Dear Mira,

Here is an inverse problem on the noise that a through-silicon via puts into the silicon beside it. The readings are made up for the exercise and rounded as data are. From them we want two hidden numbers: the liner capacitance C of the via, and the resistance R from the silicon body node to ground through the nearby guard ring.

THE READINGS

The via is driven from 0 to V = 0.8 V by a linear ramp of duration T, then held at V. A probe that draws no current reads the peak voltage of the body node.

1. T = 100 ps, guard ring alone: v₁ = 80.0 mV.
2. T = 100 ps, with a known resistor P = 50 Ω added from the body node to ground: v₂ = 26.7 mV.
3. T = 20 ps, guard ring alone: v₃ = 346.2 mV.

Each reading has an independent standard error s = 0.2 mV. I infer R and C from the first two and keep the third as a check.

THE MODEL

I take C and R as constant, the body as a single node whose sole connections are C and the resistors, and that node at 0 V when the ramp starts. The current through C equals the current to ground. During the ramp, therefore,

C (V/T − dv/dt) = v/R.

With τ = RC and v(0) = 0 the solution is

v(t) = V (τ/T) [1 − exp(−t/τ)], 0 ≤ t ≤ T.

This rises throughout the ramp. Afterwards the drive is constant and v decays as exp[−(t − T)/τ], so the peak is at t = T:

v_peak = V g(x), g(x) = x [1 − exp(−1/x)], x = τ/T.

FROM PEAKS TO TIME CONSTANTS

The slope is

g′(x) = 1 − (1 + 1/x) exp(−1/x).

It is positive, because exp(1/x) > 1 + 1/x for x > 0. Since g climbs from 0 to 1, each peak between 0 and V gives one τ. Solving V g(x) = v numerically for the first two readings gives

τ₁ = 10.00 ps, τ₂ = 3.338 ps.

The peak depends on R and C through their product alone, so changing the ramp with the guard ring alone can't separate them. The added resistor can. It puts P in parallel with R, so that

τ₁ = RC, τ₂ = C RP/(R + P), and hence τ₁/τ₂ = 1 + R/P.

With ρ = τ₁/τ₂ this gives

R = P (ρ − 1) = 99.82 Ω,
C = τ₁/R = 100.2 fF.

HOW THE ERRORS CARRY THROUGH

Work to first order in the errors. Differentiating v = V g(τ/T) at fixed V and T gives, for each reading,

δτ/τ = S δv/v, S = g/(x g′) = [1 − exp(−1/x)] / [1 − (1 + 1/x) exp(−1/x)].

Write r₁ and r₂ for the relative errors of τ₁ and τ₂. Since δρ/ρ = r₁ − r₂,

δR/R = ρ (r₁ − r₂)/(ρ − 1).

From C = τ₁/R we have δC/C = r₁ − δR/R, or

δC/C = (ρ r₂ − r₁)/(ρ − 1).

The factor 1/(ρ − 1) = P/R shows the price of a large added resistor: it barely changes τ, and the difference we need drowns in the errors.

For independent readings let a₁ = S₁s/v₁ and a₂ = S₂s/v₂. Here they are 0.250 and 0.749 percent. Then

σ(R)/R = ρ √(a₁² + a₂²)/(ρ − 1),
σ(C)/C = √(a₁² + ρ²a₂²)/(ρ − 1).

The result, with one standard error, is

R = 99.8 ± 1.2 Ω,
C = 100.2 ± 1.1 fF.

The second reading contributes the larger part of both variances, so that is the one to repeat. The errors of R and C are also linked: δR/R + δC/C = r₁. Their product is therefore known to 0.250 percent, better than either factor.

A shared gain error behaves differently. Suppose the probe reads high by an assumed 1 percent in both measurements. Setting δv/v equal in the two formulas shifts the inferred R by 6.8 × 10⁻⁴ percent and C by 1.00 percent. The ratio that fixes R cancels nearly all of the gain, and C takes it up.

THE CHECK

With τ₁ and the shorter ramp, the model predicts a third peak of 345.9 ± 0.6 mV, where the error comes from τ₁. The reading of 346.2 mV differs by 0.3 mV, which is within the combined standard error of 0.6 mV. Without the exponential, Vτ₁/T would give 400.0 mV and miss the reading by 53.8 mV. The third reading thus tests the part of the formula to which the first two are nearly blind.

The full formula for the peak is compared here with Vτ₁/T, which lacks the exponential, as the ramp duration T varies with V = 0.8 V and τ₁ = 10.00 ps held fixed. The two curves run together for long ramps, where the reading at 100 ps can't tell them apart, and separate for short ones. At 20 ps the reading lies close to the full curve and well below the other.

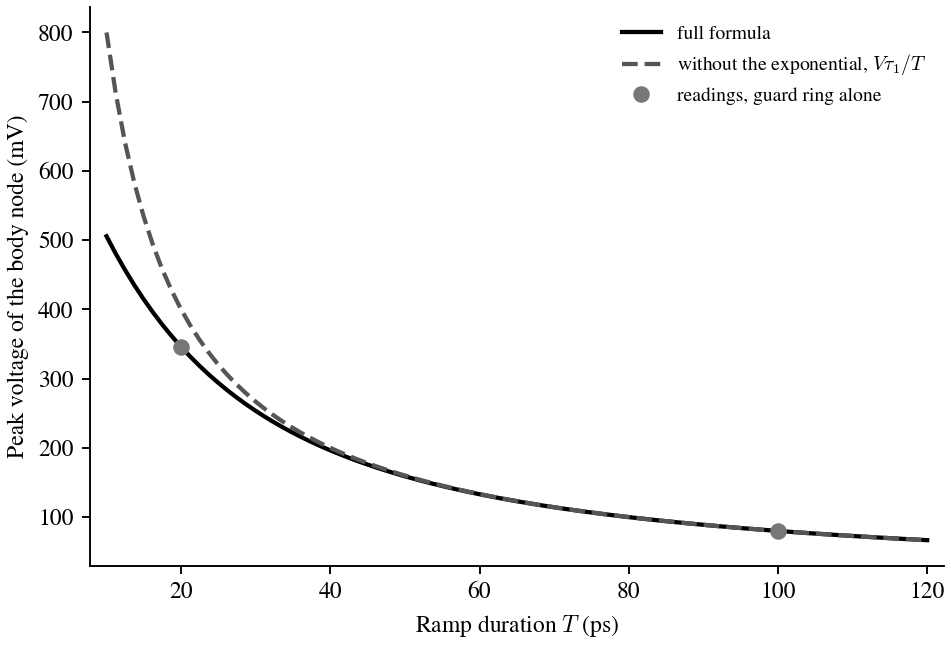

Yours,
Jonas